# Oxygen memory time of a Czochralski silicon melt

**Student:** The crystal carries oxygen away. How can the pull rate be missing from the melt's relaxation time?

**Lecturer:** Start from the balance. The melt is well mixed, with volume $V$ and oxygen concentration $C_m$. The silica wall supplies $k_cA_c(C_c-C_m)$, where $C_c$ is the constant concentration in equilibrium with silica. The free surface loses $k_sA_sC_m$, with the level in equilibrium with the gas set to zero. Solidification consumes melt volume at the rate $Q$ and removes oxygen at the rate $k_0QC_m$. The model gives crystal and melt equal densities. Then

$$\frac{d(VC_m)}{dt}=k_cA_c(C_c-C_m)-k_sA_sC_m-k_0QC_m,\qquad \frac{dV}{dt}=-Q .$$

Write $a=k_cA_c$, $b=k_sA_s$ and $K=a+b$. The left side is $V\dot C_m-QC_m$, so

$$V\dot C_m=aC_c-\left[K-(1-k_0)Q\right]C_m .$$

For $k_0=1$ the crystal takes oxygen and melt in the proportion in which they are present. The $Q$ term cancels, and

$$\tau\,\dot C_m=C_{qs}-C_m,\qquad \tau=\frac{V}{K},\qquad C_{qs}=\frac{a}{K}\,C_c .$$

**Student:** Could dimensional analysis have given me that?

**Lecturer:** Part of it. The quantities $V,a,b,Q$ contain two independent dimensions, volume and time. Hence $\tau=(V/a)\,F(b/a,\,Q/a,\,k_0)$. The balance supplies $F=1/(1+r)$ at $k_0=1$, with $r=b/a$. The remaining groups are $\varepsilon=Q/K$, which measures melt consumption, and times divided by $\tau$.

## Wall against surface

**Student:** Then the slower of the two exchanges should set the memory, like a bottleneck.

**Lecturer:** The rates add, so the larger one sets it. Expand $1/(1+r)$:

$$\tau\simeq\frac{V}{a}(1-r)\quad(r\ll1),\qquad \tau\simeq\frac{V}{b}\left(1-\frac1r\right)\quad(r\gg1).$$

The level follows from the same factor: $C_{qs}\simeq C_c(1-r)$ for small $r$, and $C_{qs}\simeq (C_c/r)(1-1/r)$ for large $r$. The leading forms of $\tau$ meet at $r=1$, where $C_{qs}=C_c/2$.

**Student:** My control knob is crucible rotation, and it appears nowhere.

**Lecturer:** Let it act through $k_c\propto n^p$, with $n$ the rotation rate and $p$ an assumed exponent of 0.5. Keep $k_s$ fixed. If $n_*$ is the rate at which $a=b$, then $1/r=(n/n_*)^p$ and

$$\tau=\frac{V/b}{1+(n/n_*)^p}.$$

Slow rotation gives $\tau\simeq(V/b)[1-(n/n_*)^p]$. Fast rotation gives $\tau\simeq(V/b)(n_*/n)^p[1-(n_*/n)^p]$. The crossover is $n=n_*$.

## Melt depth

**Student:** A bigger melt remembers longer, surely without bound?

**Lecturer:** Not if only the depth grows. Take a flat-bottomed cylindrical crucible of radius $R$, melt depth $H$ and crystal radius $R_x$. Then $V=\pi R^2H$, $A_c=\pi R^2+2\pi RH$ and $A_s=\pi(R^2-R_x^2)$. With $g=k_c+k_s(1-R_x^2/R^2)$,

$$\tau=\frac{H}{g+2k_cH/R}=\frac{R}{2k_c}\,\frac{H}{H+H_*},\qquad H_*=\frac{gR}{2k_c}.$$

A shallow melt has $\tau\simeq(H/g)(1-H/H_*)$. A deep one has $\tau\simeq(R/2k_c)(1-H_*/H)$, because each added layer brings its own piece of side wall. The memory time saturates with depth, and the crossover is $H=H_*$.

## Time after the step, and the duration of the step

**Student:** I was told to use $C_m\simeq C_{qs}-\tau\,\dot C_{qs}$. At a step the derivative is infinite.

**Lecturer:** That formula belongs to slow drift. For a step at $t=0$, with the melt at its old quasi-steady level $C_1$ and $V$ held fixed, the solution is

$$C_m=C_2+(C_1-C_2)e^{-t/\tau_2}.$$

Subscript 2 denotes values after the step. Early on, the completed fraction is $(t/\tau_2)(1-t/2\tau_2)$ to second order. Late, it is $1-e^{-t/\tau_2}$. The initial tangent reaches the final level at $t=\tau_2$, which is the crossover.

**Student:** And if the wall coefficient needs a time $T$ to change?

**Lecturer:** For a monotonic rise in $k_c$, $C_m$ stays at or above $C_1$ and $a$ stays at or below $a_2$. Therefore

$$\dot C_m=\frac{aC_c-(a+b)C_m}{V}\le\frac{a_2C_c-(a_2+b)C_1}{V}=\frac{C_2-C_1}{\tau_2}.$$

During the rise the melt completes at most the fraction $T/\tau_2$ of its change. The step picture is the limit $T\ll\tau_2$.

**Student:** What about the other limit?

**Lecturer:** Take a small change, so that $\tau$ can be held fixed to first order, and let $C_{qs}$ rise linearly by $\Delta$ during $T$. Solving the linear equation gives the lag at the end of the ramp:

$$C_{qs}-C_m=\Delta\,\frac{\tau}{T}\left(1-e^{-T/\tau}\right).$$

For $T\ll\tau$ this is $\Delta(1-T/2\tau)$. For $T\gg\tau$ it is $\Delta\,\tau/T$, with the relative correction $-e^{-T/\tau}$. The leading forms meet at $T=\tau$. The slow limit is your drift formula, since $\dot C_{qs}=\Delta/T$.

**Student:** Does it survive when $\tau$ itself changes?

**Lecturer:** Insert $C_m=C_{qs}-\tau\dot C_m$ into itself:

$$C_m=C_{qs}-\tau\dot C_{qs}+\tau\frac{d}{dt}\left(\tau\dot C_{qs}\right)-\dots$$

The premises are that the initial transient has decayed and that successive terms decrease. The third term is the leading correction to the drift formula.

## Melt consumption

**Student:** So $Q$ cancelled, yet the melt is disappearing. You can't have both.

**Lecturer:** We can: $Q$ is absent from the instantaneous rate $K/V$, but it changes $V$ and $A_c$ later. Let $C_m$ start from two different values under the same later conditions. Their difference decays by a factor $M$ with $\dot M=-(K/V)M$. Let $K_0$ and $V_0$ be the values at the start, $\tau=V_0/K_0$, $\varepsilon=Q/K_0$, and $y=Qt/V_0=\varepsilon t/\tau$ the consumed fraction. Let $\varphi$ be the share of $K_0$ that passes through the crucible bottom and the free surface. At constant $k_c$, $k_s$ and $Q$, the wetted side wall shrinks in proportion to depth, so $K/K_0=\varphi+(1-\varphi)(1-y)$. Integration gives

$$\ln M=-\frac1\varepsilon\left[\varphi\ln\frac{1}{1-y}+(1-\varphi)y\right].$$

For small $\varepsilon$ at fixed $t/\tau$,

$$\ln M\simeq-\frac t\tau-\frac{\varphi\varepsilon}{2}\left(\frac t\tau\right)^2 .$$

Consumption speeds up forgetting. For large $\varepsilon$ at fixed $y<1$, $M\simeq1-[\varphi\ln(1/(1-y))+(1-\varphi)y]/\varepsilon$, and the difference survives while the melt is used up.

**Student:** Where is the border?

**Lecturer:** Define it by $M=1/e$ when half the melt is gone. This gives $\varepsilon_*=\varphi\ln2+(1-\varphi)/2$.

## Segregation away from unity

**Student:** You chose $k_0=1$. How much rests on that?

**Lecturer:** Return to the bracket in the balance. The relaxation time becomes

$$\tau_k=\frac{V}{K-(1-k_0)Q}=\frac{\tau}{1-(1-k_0)\varepsilon}\simeq\tau\left[1+(1-k_0)\varepsilon\right],$$

where the last form holds for $|1-k_0|\varepsilon\ll1$. The quasi-steady level gains the same factor $\tau_k/\tau$. For $Q<K$, define $k_*=K/Q-1$. Then small $k_0$ gives $\tau_k\simeq[V/(K-Q)](1-k_0/k_*)$, and large $k_0$ gives $\tau_k\simeq[V/(k_0Q)](1-k_*/k_0)$. The crossover is $k_0=k_*$.

## Numbers for a rotation step

**Student:** Give me a crystal.

**Lecturer:** Its diameter is 200 mm, and the crucible rotation steps from 5 to 10 revolutions per minute. The model parameters are all assumed: crucible radius 300 mm, melt depth 200 mm at the step, growth rate $v=$ 0.015 mm/s, wall coefficient 0.02 mm/s before the step and surface coefficient 0.05 mm/s. The exponent $p$ is the one assumed above. At the depth of the step:

| Quantity | Old rotation | New rotation |
|---|---:|---:|
| $r=b/a$ | 0.952 | 0.673 |
| $C_{qs}/C_c$ | 0.512 | 0.598 |
| $\tau$ in minutes | 36.6 | 30.2 |
| $v\tau$ in mm of crystal | 32.9 | 27.2 |

**Student:** If I step back at the same depth, do I get the same transition length?

**Lecturer:** No. The final rotation sets $\tau$, so the step down uses the left column and takes longer. The level difference is the same, but the rates differ.

**Student:** What would I read along the crystal after the step up?

**Lecturer:** At $k_0=1$ the crystal records $C_m$ at the moment of solidification. At distance $z$ beyond the step, and at fixed melt depth,

$$C(z)=C_2+(C_1-C_2)e^{-z/(v\tau_2)}.$$

Nine tenths of the change is complete at $z=v\tau_2\ln10$, which is 62.5 mm.

The oxygen concentration in the crystal, as $C/C_c$, is plotted against the distance $z$ beyond the step, for the step from 5 to 10 revolutions per minute and for the step back, with $k_0=1$, the melt depth fixed at 200 mm, the growth rate at 0.015 mm/s and the other parameters as given above. The two curves run between the same two levels, but the step back is stretched along the crystal: it needs 75.8 mm for nine tenths of its change, against 62.5 mm for the step up.

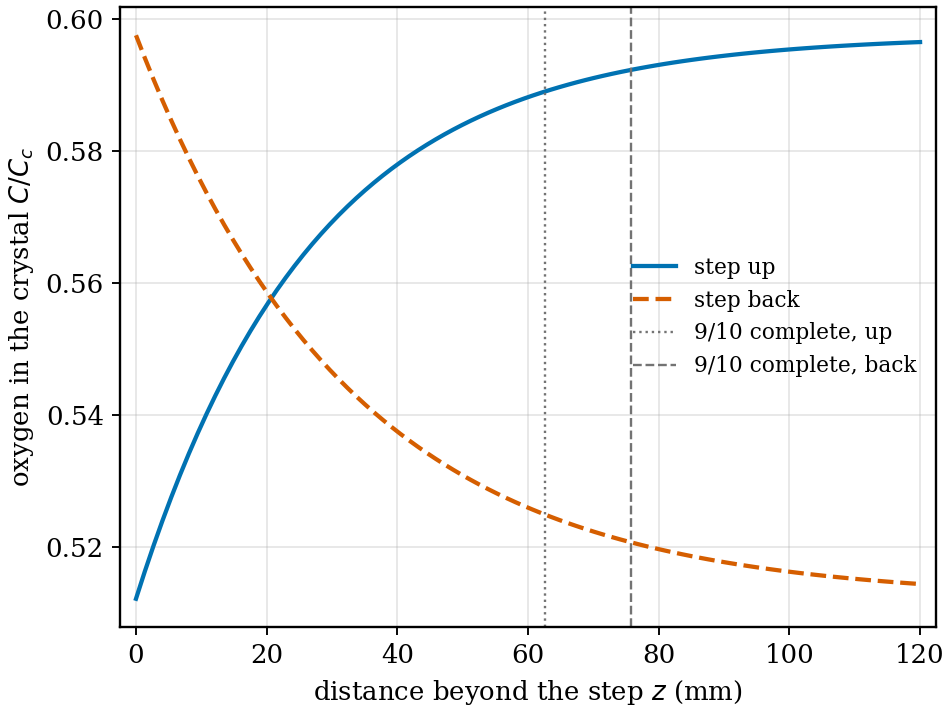

**Student:** You held the depth fixed while growing all that crystal.

**Lecturer:** Then use the corrections. Here $\varepsilon=$ 0.0151 and $\varphi=$ 0.659. At $t=\tau_2\ln10$, the leading consumption term multiplies the remaining memory by 0.974. The target also drifts: as the side wall shrinks, $C_{qs}$ falls. Applying the drift formula to the cylinder gives

$$\frac{C_m-C_{qs}}{C_{qs}}\simeq\varepsilon(1-\varphi)r .$$

After the step transient, this lag evaluated at the starting depth is 0.347 percent. The melt sits above its quasi-steady level because that level is falling.

**Student:** And how close is this pull to the crossovers?

**Lecturer:** Use the new rotation wherever $k_c$ enters:

| Variable | Value here | Crossover |
|---|---:|---:|
| Rotation, revolutions per minute | 10 | 4.54 |
| Melt depth, mm | 200 | 386 |
| Consumption $\varepsilon$ | 0.0151 | 0.627 |
| Segregation $k_0$ | 1 | 65.3 |

The new rotation is on the wall-dominated side, and the depth is on the shallow side. If the rise in $k_c$ takes an assumed 60 s, the melt completes at most 3.31 percent of its change during it.

**Student:** So I can change the rotation faster, but the crystal won't follow faster?

**Lecturer:** In this model, a shorter rise only moves the response towards the step solution. Its length scale stays $v\tau_2=vV/(k_cA_c+k_sA_s)$, with $k_c$ taken after the step. At fixed exchange coefficients and geometry, doubling $v$ doubles that length and leaves $\tau_2$ unchanged.